# Solution key: a mass change at a single perturbed mesh site

**Question.** A carrier of effective mass $m$ crosses a silicon channel containing an attractive germanium-rich plane. On a mesh of spacing $a$, the plane is site 0, with energy shift $U<0$. The standard transmission formula assumes that the mass, and hence the hopping, is the same on every bond.

(a) Show where this assumption enters. (b) Derive the first correction when the two bonds touching the plane have mass $m'$. (c) Evaluate it for the model channel below.

**Conventions.** The carrier moves coherently in one dimension in a single parabolic band. Its energy $E$ is measured from the band edge, in the direction of increasing kinetic energy. A bond of mass $m_b$ has hopping $t_b=\hbar^2/(2m_ba^2)$ and Hamiltonian matrix element $-t_b$. The diagonal element of a site is the sum of its two bond hoppings, plus $U$ at site 0. Away from the plane $t_b=t=\hbar^2/(2ma^2)$, so with $\theta=ka$ and $0<\theta<\pi$,

$$E=2t(1-\cos\theta).$$

## (a) Where the assumption enters

The end site of a uniform semi-infinite lead has the retarded Green's function $g=-e^{i\theta}/t$. It solves $g=1/(E-2t-t^2g)$ with an outgoing wave.

If the bonds to site 0 also have hopping $t$, each lead contributes

$$\Sigma=t^2g=-te^{i\theta},\qquad \Gamma=-2\,\mathrm{Im}\,\Sigma=2t\sin\theta .$$

**This is the step that uses the assumption**, together with the diagonal element $2t+U$. The real parts then cancel except for $U$:

$$G^{-1}=E-2t-U-2\Sigma=-U+2it\sin\theta .$$

Hence $T=\Gamma_L\Gamma_R|G|^2$ gives

$$T_0=\frac{1}{1+q^2},\qquad q=\frac{U}{2t\sin ka}.$$

As $a\to0$ at fixed $k$, $m$ and $Ua$, $q\to mUa/(\hbar^2k)$, which is the result for a delta potential of strength $Ua$.

## (b) First correction

Let the two bonds touching site 0 have hopping $t'=t(1+\eta)$, where $\eta=m/m'-1$. The diagonal elements become $2t(1+\eta)+U$ at site 0 and $t(2+\eta)$ at sites $\pm1$.

Absorb sites $\pm1$ into the leads. Since $E-2t+te^{i\theta}=-te^{-i\theta}$, the new self-energy is

$$\Sigma'=-\frac{t(1+\eta)^2}{e^{-i\theta}+\eta}
=-\frac{t(1+\eta)^2(e^{i\theta}+\eta)}{D},\qquad D=1+2\eta\cos\theta+\eta^2 .$$

Therefore $\Gamma'=2t(1+\eta)^2\sin\theta/D$. Using $(1+\eta)^2-D=2\eta(1-\cos\theta)$,

$$G'^{-1}=-U+\frac{4t\eta(1-\cos\theta)(\cos\theta+\eta)}{D}+i\Gamma' .$$

The transmission is $T=1/(1+Q^2)$, with

$$Q=\frac{UD-4t\eta(1-\cos\theta)(\cos\theta+\eta)}{2t(1+\eta)^2\sin\theta}.$$

To first order in $\eta$, $D/(1+\eta)^2=1-2\eta(1-\cos\theta)$. Substituting $2(1-\cos\theta)=E/t$ gives

$$Q=\frac{U+\delta U}{2t\sin\theta},\qquad
\boxed{\delta U=-\frac{\eta E}{t}\,(U+2t-E)} .$$

The mass change thus acts as an energy-dependent shift of the site energy. Expanding $T$ gives

$$\boxed{\delta T=-2T_0^2\,\frac{U\,\delta U}{(2t\sin ka)^2}} .$$

For $U<0$, $\eta>0$ and $U+2t-E>0$, $\delta U$ is negative: the lighter bonds deepen the effective well and lower $T$.

At fixed $k$, $m$, $\eta$ and $Ua$, the first-order change in $Q$ approaches $-\eta ka$ as $a\to0$. It vanishes in the delta limit because the altered region, two bonds long, shrinks to zero length.

## (c) Size in the model channel

The assumed parameters are $m/m_e=$ 0.3, $a=$ 0.25 nm, $U=$ −0.3 eV and $\eta=$ 0.1. The carrier energy is given as $E=$ 50 meV. They yield $t=$ 2.03 eV and $ka=$ 0.157.

| Quantity | Value |
|---|---:|
| Uniform-mass transmission $T_0$ | 0.8178 |
| Site-energy shift $\delta U$ | −9.14 meV |
| First-order correction $\delta T$ | -0.0091 |
| Transmission from the full $Q$ | 0.8094 |
| Full change $T-T_0$ | -0.0084 |

**Answer.** In this model, the uniform-mass formula overestimates the transmission. Changing the mass on the two bonds lowers it by 1.0 % of $T_0$; the first-order formula gives 1.1 %. The difference between these two values comes from second and higher powers of $\eta$.

How well does the first-order formula hold as the mass change grows? The plot compares $\delta T$ with the full change $T-T_0$ as $\eta$ varies, at fixed $E=$ 50 meV, $U=$ −0.3 eV, $a=$ 0.25 nm and $m/m_e=$ 0.3. The two agree closely near $\eta=0$ and separate on either side: the first-order formula overstates the loss of transmission for lighter bonds ($\eta>0$) and understates the gain for heavier ones ($\eta<0$).

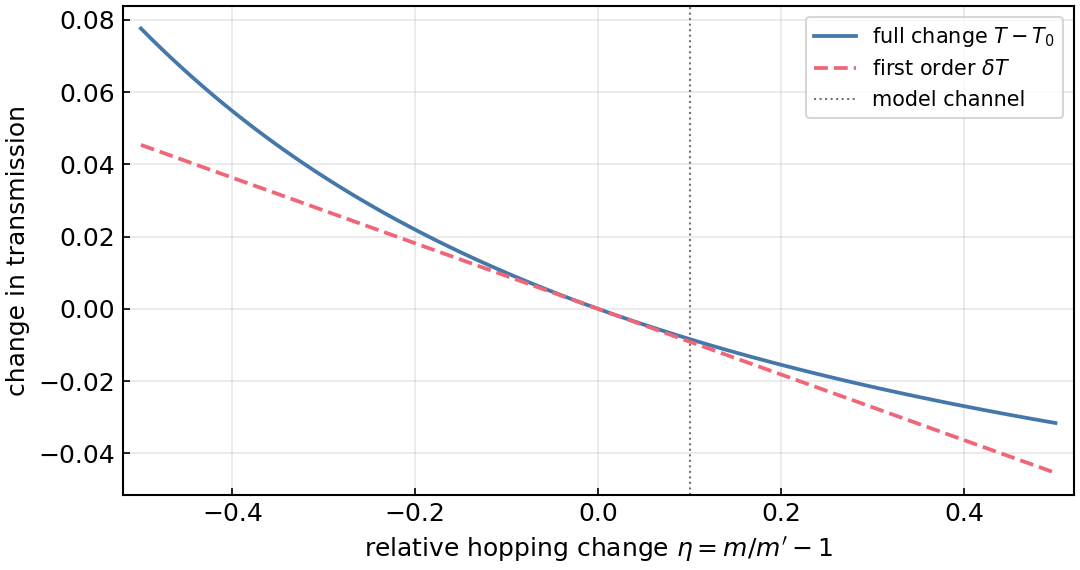

